\section*{Worked problem: spreading of a silicon delta layer in gallium arsenide}

\subsection*{Statement}

A model GaAs crystal contains a buried Si delta layer in the plane $x=0$. The layer holds the dose $Q=$ 10¹³ $\mathrm{cm^{-2}}$, counted over both sides of the plane. The crystal is annealed at constant temperature for $t_1=$ 600 s. Let $C(x,t)$ be the concentration of all Si atoms, and let their diffusivity follow the power law
\begin{equation}
D(C)=K C^{n},\qquad n=3 ,
\label{eq:D}
\end{equation}
with $K$ constant during the anneal. The exponent is a premise of the model. The coefficient is set by an assumed diffusivity $D_{\mathrm r}=$ 10⁻¹⁶ $\mathrm{cm^2/s}$ at the assumed reference concentration $C_{\mathrm r}=$ 10¹⁹ $\mathrm{cm^{-3}}$. All numerical results below are therefore results of this model.

The layer is infinitely thin at $t=0$, no Si is lost or supplied, and the crystal surfaces lie outside the region that the Si reaches. The half-width $w$ is the distance from the centre to the edge, where $C$ falls to zero.

\begin{enumerate}
\item[(a)] Derive the self-similar profile, its half-width $w(t)$ and its peak $C_0(t)$ for general $n>0$.
\item[(b)] Find the half-width, the peak and the full width at half maximum after the time $t_1$.
\item[(c)] Find the total anneal time $t_2$ at which the peak has fallen to $C_2=$ 8 × 10¹⁸ $\mathrm{cm^{-3}}$.
\item[(d)] Find the half-width and the peak after $t_1$ if the dose is doubled.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Profile and spreading law.}
With the flux $J=-D\,\partial C/\partial x$, conservation of Si gives
\begin{equation}
\frac{\partial C}{\partial t}=\frac{\partial}{\partial x}\left(K C^{n}\frac{\partial C}{\partial x}\right),
\qquad \int_{-\infty}^{\infty} C\,dx=Q .
\label{eq:pde}
\end{equation}
A profile that keeps its shape and its dose has the form
\begin{equation}
C(x,t)=\frac{Q}{w(t)}\,F(s),\qquad s=\frac{x}{w(t)},\qquad \int F\,ds=1 .
\label{eq:ansatz}
\end{equation}
Since $\partial s/\partial t=-s\dot w/w$, the two sides of the diffusion equation become
\begin{equation}
-\frac{Q\dot w}{w^{2}}\,\frac{d(sF)}{ds}
=\frac{K Q^{n+1}}{w^{n+3}}\,\frac{d}{ds}\left(F^{n}\frac{dF}{ds}\right).
\end{equation}
The variables separate. With a constant $\lambda$, positive for a growing width,
\begin{equation}
w^{n+1}\dot w=\lambda K Q^{n},\qquad
\frac{d}{ds}\left(F^{n}\frac{dF}{ds}+\lambda sF\right)=0 .
\label{eq:sep}
\end{equation}
The profile is symmetric and smooth at the centre, so $dF/ds=0$ at $s=0$ and the bracket vanishes. Where $F>0$, division by $F$ leaves
\begin{equation}
F^{n-1}\frac{dF}{ds}=-\lambda s
\quad\Longrightarrow\quad
F^{n}=F_0^{n}-\frac{n\lambda}{2}s^{2}.
\end{equation}
The definition of $w$ puts the edge at $s=1$. Hence $\lambda=2F_0^{n}/n$, and
\begin{equation}
F=F_0\,(1-s^{2})^{1/n}\quad(|s|<1),\qquad F=0\quad(|s|\ge 1).
\end{equation}
The dose condition fixes $F_0=1/I_n$, where
\begin{equation}
I_n=\int_{-1}^{1}(1-s^{2})^{1/n}\,ds
=\frac{\sqrt{\pi}\,\Gamma(1+1/n)}{\Gamma(3/2+1/n)} .
\label{eq:In}
\end{equation}
Integration of the first relation in (\ref{eq:sep}) from $w(0)=0$ gives $w^{n+2}=(n+2)\lambda KQ^{n}t$. The result is
\begin{equation}
w(t)=\left[\frac{2(n+2)}{n\,I_n^{\,n}}\,K Q^{n}t\right]^{1/(n+2)},
\qquad
C_0(t)=\frac{Q}{I_n\,w(t)},
\label{eq:law}
\end{equation}
\begin{equation}
C(x,t)=C_0(t)\left[1-\frac{x^{2}}{w(t)^{2}}\right]^{1/n}\quad(|x|<w),
\qquad C=0\quad(|x|\ge w).
\label{eq:profile}
\end{equation}
The half-width grows as $(KQ^{n}t)^{1/(n+2)}$, and at fixed $Q$ and $K$ the peak falls as $t^{-1/(n+2)}$.

The edge also conserves Si. Inserting (\ref{eq:profile}) into the flux gives
\begin{equation}
J=-KC^{n}\frac{\partial C}{\partial x}=\frac{x\,\dot w}{w}\,C ,
\end{equation}
which tends to zero with $C$ at $|x|=w$. It joins continuously to the zero flux outside.

\paragraph{(b) State after the anneal.}
The reference point gives
\begin{equation}
K=\frac{D_{\mathrm r}}{C_{\mathrm r}^{3}}
=10000\ \mathrm{nm^{11}/s},
\end{equation}
and the dose is $Q=$ 0.100 $\mathrm{nm^{-2}}$. The product $KQ^{3}t$ then has the unit $\mathrm{nm^{11}\,s^{-1}\,nm^{-6}\,s}=\mathrm{nm^{5}}$, as the fifth power of a length requires. For $n=3$,
\begin{equation}
I_3=\frac{\sqrt{\pi}\,\Gamma(4/3)}{\Gamma(11/6)}=1.683,
\qquad
\frac{10}{3I_3^{3}}=0.6997.
\end{equation}
The spreading law (\ref{eq:law}) yields
\begin{equation}
K Q^{3}t_1=6000\ \mathrm{nm^{5}},
\qquad
w(t_1)=\left[\frac{10}{3I_3^{3}}KQ^{3}t_1\right]^{1/5}
=5.30\ \mathrm{nm},
\end{equation}
\begin{equation}
C_0(t_1)=\frac{Q}{I_3\,w(t_1)}
=1.12 \times 10^{19}\ \mathrm{cm^{-3}} .
\end{equation}
At half maximum $(1-s^{2})^{1/3}=1/2$, so $s^{2}=7/8$. The full width at half maximum is
\begin{equation}
2w(t_1)\sqrt{7/8}=9.92\ \mathrm{nm}.
\end{equation}

\paragraph{(c) Time for a prescribed peak.}
When the peak equals $C_2$, the half-width is $w=Q/(I_3C_2)$. Substitution into the fifth power of the spreading law and solution for the time give
\begin{equation}
t_2=\frac{3Q^{2}}{10\,K I_3^{2}C_2^{5}}
=3230\ \mathrm{s}.
\end{equation}
The unit is $\mathrm{nm^{-4}}/(\mathrm{nm^{11}\,s^{-1}\,nm^{-15}})=\mathrm{s}$. The time counts from the start of the anneal, so the additional time after $t_1$ is 2630 s. At this moment the half-width is 7.43 nm.

\paragraph{(d) Doubled dose.}
At fixed $K$ and $t$, the law (\ref{eq:law}) with $n=3$ gives $w\propto Q^{3/5}$ and $C_0\propto Q/w\propto Q^{2/5}$. Doubling $Q$ multiplies the half-width by $2^{3/5}=$ 1.52 and the peak by $2^{2/5}=$ 1.32. The new values are
\begin{equation}
w=8.04\ \mathrm{nm},\qquad
C_0=1.48 \times 10^{19}\ \mathrm{cm^{-3}} .
\end{equation}
The larger dose raises the diffusivity at the centre, and the wider profile takes up part of the added Si. The peak therefore rises by less than the factor 2.

The peak concentration $C_0$ is plotted against the anneal time for the doses $Q=$ 10¹³ $\mathrm{cm^{-2}}$ and $2Q$, with $n=3$ and the same $K$. Its fall slows with time, so the curve for the dose $Q$ reaches $C_2$ only at $t_2=$ 3230 s, well after $t_1=$ 600 s. With the doubled dose the peak stays above $C_2$ over the whole time shown.

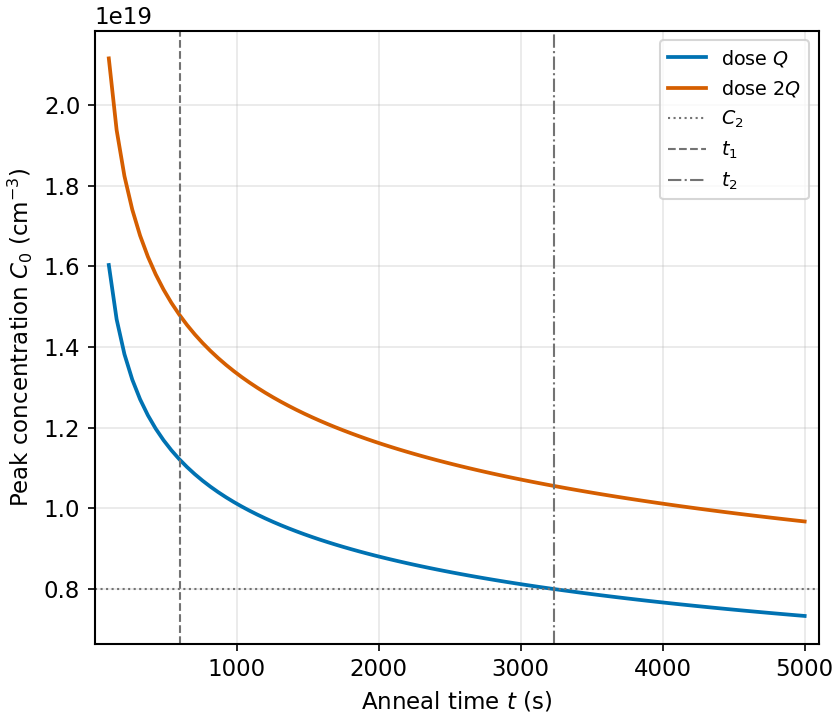

\paragraph{Check by the second moment.}
Multiply the diffusion equation by $x^{2}$ and integrate by parts twice. The boundary terms vanish because $J$ and $C$ vanish at the edges, and
\begin{equation}
\frac{d}{dt}\int x^{2}C\,dx=\frac{2K}{n+1}\int C^{n+1}\,dx .
\label{eq:moment}
\end{equation}
For $n=3$ the profile has the mean square displacement $\sigma^{2}=3w^{2}/11$. Since $w\propto t^{1/5}$, the left side divided by $Q$ is
\begin{equation}
\frac{d\sigma^{2}}{dt}=\frac{3}{11}\,\frac{2w^{2}}{5t}
=0.00512\ \mathrm{nm^{2}/s}\quad\text{at } t=t_1 .
\end{equation}
On the right side, $\int_{-1}^{1}(1-s^{2})^{4/3}ds=8I_3/11$ and $C_0wI_3=Q$. Division by $Q$ gives
\begin{equation}
\frac{K}{2Q}\,C_0^{4}\,w\,\frac{8I_3}{11}=\frac{4}{11}\,K C_0^{3}
=0.00512\ \mathrm{nm^{2}/s}.
\end{equation}
The two rates agree, which confirms the numerical prefactor of the half-width, given its power of time.